Band-gap window probed by conductance at oxidised germanium

A conductance measurement on a p-type Ge/GeO₂ capacitor turns frequency into trap energy. The derivation below starts from the exchange of holes between an interface trap and the valence band. It gives the energy belonging to each frequency and the width of the energy window belonging to a frequency range.

1. Premises and conventions

Energies are electron energies. E_V is the valence band edge at the interface, E_T a trap energy, E_F the Fermi level, and ΔE = E_T − E_V the distance of the trap from the majority band edge. The elementary charge q is positive, k is the Boltzmann constant, and ln is the natural logarithm. Small signals vary as exp(iωt) with ω = 2πf. Capacitances, conductances and admittances are per unit area.

The premises are:

(a) The interface is laterally uniform, and the semiconductor is in depletion. The free holes are non-degenerate and remain in equilibrium with the bulk during the small signal.
(b) Traps lie at the interface and exchange charge with the valence band alone. Each trap holds zero or one electron, with degeneracy factor 1.
(c) The capture cross section σ is the same for all traps and independent of hole speed. The hole capture rate of an electron-filled trap is σ v p_s, where v is the mean thermal speed and p_s the hole density at the interface.
(d) The trap density D, per area and energy, is constant over the energies that contribute to the signal.
(e) The oxide is a lossless capacitance C_ox, series resistance is absent, and the depletion charge follows the interface potential in phase.
(f) Temperature is the same at all frequencies.

2. Emission rate from detailed balance

Let F be the probability that a trap holds an electron. Capturing a hole empties the trap of its electron, and emitting a hole fills it:

dF/dt = −σ v p_s F + e_p (1 − F).

Here e_p is the hole emission rate of an electron-empty trap. In equilibrium the two terms cancel, so

e_p = σ v p_s F₀/(1 − F₀).

The equilibrium occupation is F₀ = 1/{1 + exp[(E_T − E_F)/kT]}, hence F₀/(1 − F₀) = exp[(E_F − E_T)/kT]. For non-degenerate holes, with N_V the effective density of states of the valence band,

p_s = N_V exp[−(E_F − E_V)/kT].

Multiplying the two exponentials removes E_F:

e_p = σ v N_V exp(−ΔE/kT).

With the abbreviation ν = σ v N_V, the emission time is

τ(ΔE) = 1/e_p = (1/ν) exp(ΔE/kT).

A trap farther from the valence band therefore emits more slowly.

3. Energy selected by ωτ = 1

Define the marker energy of a frequency by ωτ = 1. Inserting the emission time gives exp(ΔE/kT) = ν/ω. Taking the logarithm,

ΔE(ω) = kT ln(σ v N_V/ω).

This is a convention about the emission time. Its relation to the measured conductance maximum follows from the small-signal response.

4. Response of one trap level

Let the interface potential rise by a small amount δψ. All electron energies at the interface fall by qδψ, while E_F stays fixed by the bulk. The hole density then changes by

δp_s = −p_s qδψ/kT.

The distance ΔE is unchanged because the trap and the band edge move together, so e_p is also unchanged. Keeping first-order terms in the rate equation,

iω δF = −(σ v p_s + e_p) δF + σ v p_s F₀ qδψ/kT.

Detailed balance gives σ v p_s + e_p = σ v p_s/(1 − F₀). Define the relaxation time τ_r = (1 − F₀)/(σ v p_s). Solving for δF,

δF = F₀(1 − F₀) (qδψ/kT)/(1 + iωτ_r).

For N traps per area, the change in trap charge is δQ = −qN δF. The gate supplies the opposite charge, so the trap admittance is −iω δQ/δψ:

Y_t = iω (q²N/kT) F₀(1 − F₀)/(1 + iωτ_r).

Its real part G, divided by ω, is

G/ω = (q²N/kT) F₀(1 − F₀) ωτ_r/(1 + ω²τ_r²).

5. Response of a continuous trap distribution

Replace N by D dE_T and integrate over trap energy. Since dF₀/dE_T = −F₀(1 − F₀)/kT, the occupation can serve as the integration variable. By premise (d), D is taken outside the integral, which extends over all energies. With u = 1 − F₀, u runs from 0 to 1.

Let τ_F = 1/(σ v p_s). From the expression for p_s,

τ_F = (1/ν) exp[(E_F − E_V)/kT].

This equals the emission time of a trap located at the Fermi level. The relaxation time of a general trap is τ_r = uτ_F. Writing x = ωτ_F,

G/ω = q²D ∫₀¹ xu/(1 + x²u²) du.

The numerator is, apart from a factor 1/(2x), the derivative of 1 + x²u². Therefore

G/ω = q²D ln(1 + x²)/(2x).

6. Position of the conductance maximum

Differentiating ln(1 + x²)/(2x) with respect to x gives

[1/(2x²)] [2x²/(1 + x²) − ln(1 + x²)].

To count the zeros, set s = x² and consider H(s) = 2s/(1 + s) − ln(1 + s). Its derivative is (1 − s)/(1 + s)². Thus H starts at zero, rises up to s = 1, then falls without lower bound. It has one positive zero, where it changes from positive to negative. The conductance curve has one maximum, at

x_m = 1.98.

At this maximum ωτ_F = x_m, so the Fermi level lies at

E_F − E_V = kT ln(x_m ν/ω).

The maximum is displaced from the marker energy by kT ln x_m, away from the valence band. This displacement is the same at every frequency. Because G/ω depends on frequency and Fermi level through x, a frequency sweep at fixed bias and a bias sweep at fixed frequency meet the same condition x = x_m.

7. From the measured admittance to G/ω

The gate voltage divides between the oxide and the semiconductor. If Y_m = G_m + iωC_m is the measured admittance and Y_p the admittance of the semiconductor with its traps, the series connection gives

1/Y_p = 1/Y_m − 1/(iωC_ox).

Taking the real part after inversion,

G_p/ω = ωC_ox²G_m/[G_m² + ω²(C_ox − C_m)²].

The depletion capacitance contributes an imaginary term to Y_p. Hence G_p equals the trap conductance G, and the maximum of G_p/ω is the one located above.

8. Width of the energy window

Let the frequency range extend from f₁ to f₂, with f₂ > f₁. The marker energies at its ends are

ΔE₁ = kT ln[ν/(2πf₁)],
ΔE₂ = kT ln[ν/(2πf₂)].

The lower frequency belongs to the deeper trap. Subtracting,

W = ΔE₁ − ΔE₂ = kT ln(f₂/f₁).

The common factors σ, v, N_V and 2π cancel. Using conductance maxima instead of marker energies adds kT ln x_m to both ends and leaves W unchanged.

At one dc gate bias, E_F is fixed and a frequency sweep yields one maximum. To scan the window, the dc bias moves E_F from ΔE₂ + kT ln x_m to ΔE₁ + kT ln x_m. The maximum then travels from f₂ to f₁.

The cancellation also shows what premise (c) contributes. If the emission times at the two ends instead contain cross sections σ₁ and σ₂, the distance between the two marker energies is

kT ln(f₂/f₁) + kT ln(σ₁/σ₂).

Equal cross sections reduce this to W.

9. Prefactor for a parabolic valence band

The width needs no band parameters, but the position of the window needs ν. Take a single isotropic parabolic valence band of mass m. With ε the hole kinetic energy, its density of states per volume, including two spin states, is

g(ε) = 4π(2m)^(3/2) √ε/h³.

Here h is the Planck constant. The effective density of states is the integral of g(ε) exp(−ε/kT) from zero to infinity:

N_V = 2(2πmkT/h²)^(3/2).

The mean speed is the thermal average of √(2ε/m). Its product with N_V is therefore

v N_V = ∫₀^∞ g(ε) √(2ε/m) exp(−ε/kT) dε.

The factors before the exponential combine to 16πmε/h³, and the integral of ε exp(−ε/kT) is (kT)². Thus

ν = σ v N_V = 16πσm(kT)²/h³.

10. Numerical illustration: p-type Ge/GeO₂

The temperature is 200 K and the frequency range is 100 Hz to 10⁶ Hz. The model uses an assumed hole mass of 0.3 electron masses and an assumed capture cross section of 10⁻¹⁶ cm². For its gap at the measurement temperature, it assumes the value 0.66 eV compiled for 300 K (Wing 2021).

The thermal energy is kT = 17.2 meV. The band model gives N_V = 2.24 × 10¹⁸ cm⁻³, v = 1.60 × 10⁷ cm/s and ν = 3.60 × 10⁹ s⁻¹.

The energies above the valence band edge are:

At f₁: marker energy 0.268 eV; Fermi level at the conductance maximum 0.280 eV.
At f₂: marker energy 0.109 eV; Fermi level at the conductance maximum 0.121 eV.

Both pairs have the same separation:

W = kT ln(f₂/f₁) = 0.159 eV.

This is 24.1 percent of the model gap. Each decade of frequency contributes kT ln 10 = 39.7 meV. Multiplying the assumed cross section by ten moves both ends of the window away from the valence band by this same amount, while W stays fixed.

The conductance peak keeps its height and shape and moves by W towards the valence band when the frequency rises from f₁ to f₂. The curves show G/(ωq²D) from section 5 against E_F − E_V, with the temperature fixed at 200 K, the hole mass at 0.3 electron masses and the cross section at 10⁻¹⁶ cm². Vertical lines give the marker energies, and each maximum lies kT ln x_m = 11.8 meV farther from the valence band than its marker.

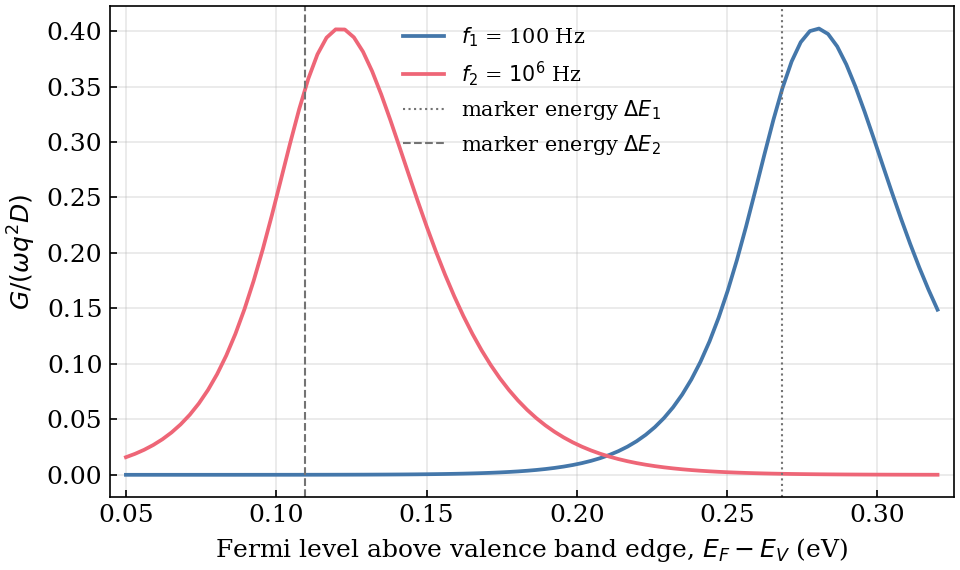

Two premises can be checked within the model. First, the Boltzmann occupation of a hole state exceeds the Fermi–Dirac occupation by the fraction exp(−y), where ykT is the energy distance of the state from E_F. In the valence band this fraction is at most exp[−(E_F − E_V)/kT]. At the shallowest energy listed it is 0.0017, which supports the non-degenerate treatment.

Second, assign electron exchange with the conduction band the same assumed prefactor ν. For a trap at the Fermi level, the ratio of electron to hole emission rates is exp[−(E_g − 2ΔE)/kT], where E_g is the gap. Since F₀ = 1/2 there, capture and emission rates are equal for each band, so the ratio also describes the total exchange. It grows with ΔE and equals 0.0030 at the deepest energy listed. Hole exchange therefore dominates throughout this model window, whose width is 159 meV.